## Which ridge penalties beat least squares?

I predict the rate of a chlorine polysilicon etch from correlated optical emission intensities. With noise variance $\sigma^2$ and true coefficients $\beta$, does every ridge penalty $0<k<2\sigma^2/|\beta|^2$ reduce the coefficient error? How does the useful range scale?

## Answer

Yes; the condition is sufficient but not necessary.

**The bound.** Take $y=\mu+X\beta+\varepsilon$ with $\beta\ne0$, unpenalized intercept $\mu$, and uncorrelated zero-mean noise. Let $X$ be fixed, centred and of full column rank, and choose $k$ independently of $y$.

Write $\hat\beta=(X^TX+kI)^{-1}X^Ty$. In the eigenbasis of $X^TX$, with eigenvalues $\lambda_i$ and components $a_i$ of $\beta$, each mode has bias $-ka_i/(\lambda_i+k)$ and variance $\sigma^2\lambda_i/(\lambda_i+k)^2$. Hence

$$M(k)=E|\hat\beta-\beta|^2=\sum_i\frac{\sigma^2\lambda_i+k^2a_i^2}{(\lambda_i+k)^2}.$$

Subtracting this from the least-squares error $M(0)=\sum_i\sigma^2/\lambda_i$ gives

$$M(0)-M(k)=k\sum_i\frac{2\sigma^2-ka_i^2+k\sigma^2/\lambda_i}{(\lambda_i+k)^2}.$$

Every term is positive for $0<k\le2\sigma^2/\max_i a_i^2$. Since $a_i^2\le|\beta|^2$, this includes

$$\boxed{0<k<k_0=2\sigma^2/|\beta|^2.}$$

**Dimensions.** The quantities $k$, $\lambda_i$ and $\sigma^2/a_i^2$ all carry units of intensity squared. Each mode therefore has two dimensionless parameters: the penalty $t=k/\lambda$ and the squared signal-to-noise ratio $r=a^2\lambda/\sigma^2$. Its error relative to least squares is

$$f=\frac{1+rt^2}{(1+t)^2},\qquad 1-f=\frac{t\,[2-(r-1)t]}{(1+t)^2}.$$

**Penalty limits**, at fixed $r>0$:

- For small $t$, $f=1-2t+(3+r)t^2+O(t^3)$. Variance falls at first order, while squared bias enters at second order.
- For large $t$, $f=r-2r/t+O(t^{-2})$. Thus $M\to|\beta|^2$, and sufficiently large penalties lose if $|\beta|^2>M(0)$.

Squared bias overtakes variance at $t=r^{-1/2}$. Because $\partial f/\partial t=2(rt-1)/(1+t)^3$, the minimum lies at $k=\sigma^2/a^2$, where $f_{\min}=r/(1+r)$.

**Signal limits:**

- For small $r$, $f_{\min}=r-r^2+O(r^3)$. Every positive penalty helps a mode with $r\le1$.
- For large $r$, $f_{\min}=1-1/r+O(r^{-2})$. A mode with $r>1$ breaks even at

$$k=\frac{2\lambda}{r-1}=\frac{2\sigma^2}{a^2}\left[1+\frac1r+O(r^{-2})\right].$$

This diverges at the crossover $r=1$. For a single predictor it approaches $k_0$ as $r\to\infty$, so no bound independent of the eigenvalues can increase the factor 2.

With $n$ wafers at fixed intensity covariance, $r\propto n/\sigma^2$. A mode's best fractional gain, $1/(1+r)$, then decays as $1/n$ for large $n$, while $k_0$ stays constant.

**Numbers.** Model two channels, Si and SiCl, as fractional deviations from their mean intensities over 20 wafers. Assume rms deviations $s$ = 0.02, correlation $\rho$ = 0.98, and rate noise $\sigma$ = 0.02 nm/s. Assume coefficients (2, 1) nm/s in case A, and reverse the second sign in case B.

The sum and difference modes have $\lambda_\pm=ns^2(1\pm\rho)$ and $a_\pm=(\beta_1\pm\beta_2)/\sqrt2$. Both cases share $\lambda_+$ = 0.0158, $\lambda_-$ = 1.60 × 10⁻⁴ and $k_0$ = 1.60 × 10⁻⁴.

The numerator of $[M(0)-M(k)]/k$ is a cubic whose coefficients change sign once in each case. By Descartes' rule, each has one positive break-even penalty $k_b$.

| Model result | A | B |
|---|---|---|
| $r_+$ | 178 | 19.8 |
| $r_-$ | 0.200 | 1.80 |
| $n$ at which $r_-=1$ | 100 | 11.1 |
| $M(k_0)/M(0)$ | 0.307 | 0.703 |
| $k_b/k_0$ | 202 | 2.50 |

The difference mode carries 99% of the least-squares error. In A it has $r_-<1$, and the useful range extends beyond a hundred times $k_0$. In B it has $r_->1$, and the range ends below $3k_0$.

Both error curves stay below the least-squares line throughout $0<k<k_0$, but B crosses it at $k_b/k_0$ = 2.50, while A keeps its advantage up to $k_b/k_0$ = 202. The plot shows $M(k)/M(0)$ against $k/k_0$ for 20 wafers with $\rho$ = 0.98, $s$ = 0.02 and $\sigma$ = 0.02 nm/s. The cases differ only in the sign of $\beta_2$, so the same $k_0$ can be a fair or a very cautious guide, depending on the direction of $\beta$.

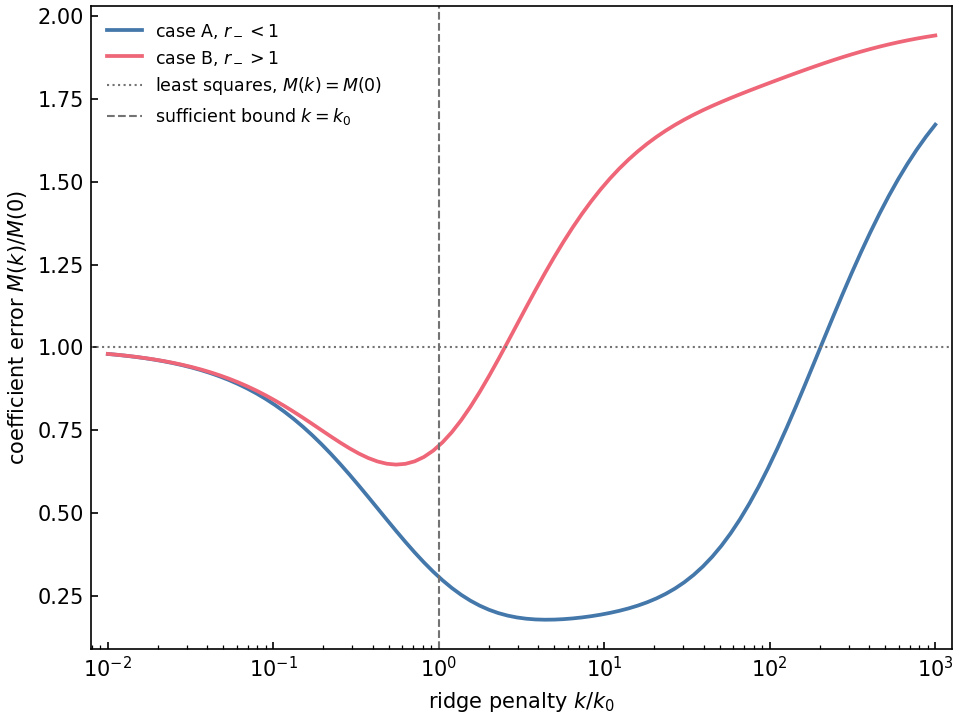

